MENISCUS CURVATURE AND PERVEANCE-MATCHED BEAM DIVERGENCE

Statement

A single-aperture injector draws protons of charge e and mass m from a spherical plasma meniscus of radius R. The meniscus is concave toward the gap, so its centre lies downstream. The beam has radius a at the meniscus. The extraction electrode is a concentric sphere a distance d downstream, pierced by an aperture, and the gap voltage is V.

For beam current I the perveance is P = I/V^(3/2). Its value for a plane meniscus is

P₀ = (4πε₀/9) √(2e/m) (a/d)².

Let p = P/P₀, and let θ be the final angle of the edge ray, positive outward. To first order in d/R,

p = 1 − (8/5) d/R,
θ = (a/3d)(2p − 1).

The edge ray leaves parallel to the axis at P = P₀/2, where d/R = 5/16.

Premises: the protons start at rest and at zero field; the rays are paraxial, with a ≪ R; the aperture acts as a thin lens and leaves the gap potential otherwise unchanged; no force acts beyond it.

Wrong attempt (its result is false)

W1. Let r be the distance from the centre of the sphere, γ = ln(r/R), U the accelerating voltage already traversed, and i the current per unit solid angle. Poisson's equation with current conservation gives

U″ + U′ = C U^(−1/2), C = (i/ε₀) √(m/2e),

where primes denote d/dγ. Setting U^(3/2) = (9/4) C α² turns this into the Langmuir-Blodgett equation

3αα″ + α′² + 3αα′ = 1, with α = γ − (3/10)γ² + O(γ³).

At the electrode γ = ln(1 − d/R), hence α² = (d/R)² [1 + (8/5) d/R] to the order kept. The beam fills the solid angle πa²/R², so p = (d/R)²/α² = 1 − (8/5) d/R.

W2. The protons move along radii of the sphere. The edge ray reaches the electrode at distance a(1 − d/R) from the axis, with angle −a/R.

W3. By the Davisson-Calbick formula, an aperture with accelerating field E in front and no field behind has focal length f = −4(V/E). It turns a ray outward by its distance from the axis times (1/4)(E/V).

W4. The field at the electrode is that of the concentric diode, E = VR/[d(R − d)]. For a plane gap this is V/d, and f = −4d.

W5. The outward turn is then a/(4d), and

θ = a/(4d) − a/R = (a/8d)(5p − 3).

The beam would be parallel at P = 3P₀/5.

Symptom

Momentum does not balance. In the plane limit the current density is J = (4ε₀/9) √(2e/m) V^(3/2)/d², and the protons carry the momentum flux

J √2 √(mV/e) = (8/9) ε₀V²/d².

The field must supply it. With zero field at the meniscus, the force per unit area on the space charge is ε₀E²/2. W4 makes this ε₀V²/(2d²), which is too small by the factor 9/16. Balance requires E = (4/3)(V/d).

Faulty line

The fault is W4. It takes the field of an empty gap, although W1 has filled the gap with the charge that limits the current. W1 to W3 stand.

Mended derivation

By W1, U is proportional to α^(4/3). The field at the electrode is therefore

E = (4/3)(V |α′/α|)/(R − d).

In the plane limit this is (4/3)(V/d), so f = −3d. For the curved meniscus, α′/α = 1/γ − 3/10 + O(γ), which gives

|α′/α| = R/d − 1/5 + O(d/R).

By W2 and W3 the outward turn is

(1/4) a(1 − d/R)(E/V) = (a/3R) |α′/α| = a/(3d) − a/(15R).

Adding the convergence −a/R gives

θ = a/(3d) − (16/15) a/R.

Inserting d/R = (5/8)(1 − p) yields θ = (a/3d)(2p − 1), as stated.

If the lens term is instead frozen at its plane value a/(3d), the part −a/(15R) is lost. The result is then θ = −0.29 (a/d)(1 − 2.14 p), with its zero at p = 0.47.

Size of the error

The correct angle minus the wrong one is (a/24d)(1 + p), which is positive: the wrong lens diverges the beam too little.

The scaled final angle θd/a of the edge ray is plotted against p for the mended formula, the wrong one and the lens term frozen at its plane value. The wrong line lies below the mended one throughout and reaches zero only at p = 3/5 instead of 1/2. The frozen-lens line meets the mended one at p = 1, the plane meniscus, but crosses zero at a smaller p.

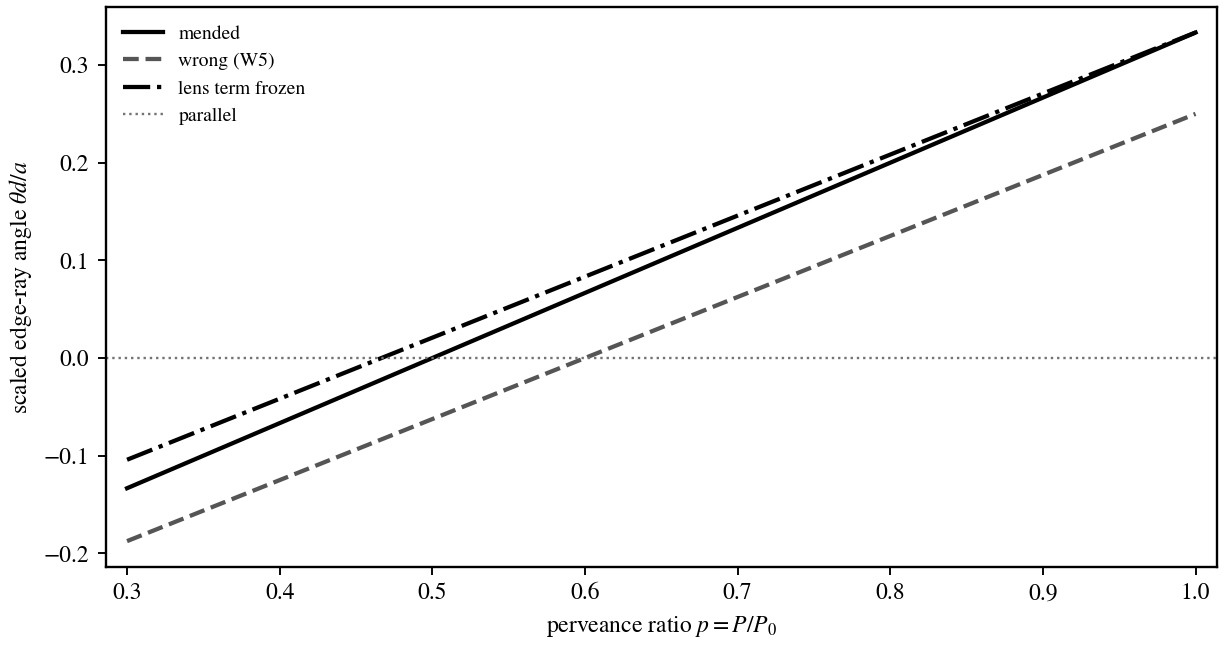

Take V = 50 kV, a = 2 mm and d = 10 mm. The wrong formula calls for P = 3P₀/5, a current of 45.9 mA, and promises a parallel edge ray. The mended formula gives θ = 13.3 mrad outward at that current. It places the parallel beam at 38.3 mA, with R = 32 mm. The slip thus sets the matched current 20 % too high.

For a plane meniscus in the same gap, the momentum flux is 197 Pa, whereas the field of W4 supplies 111 Pa.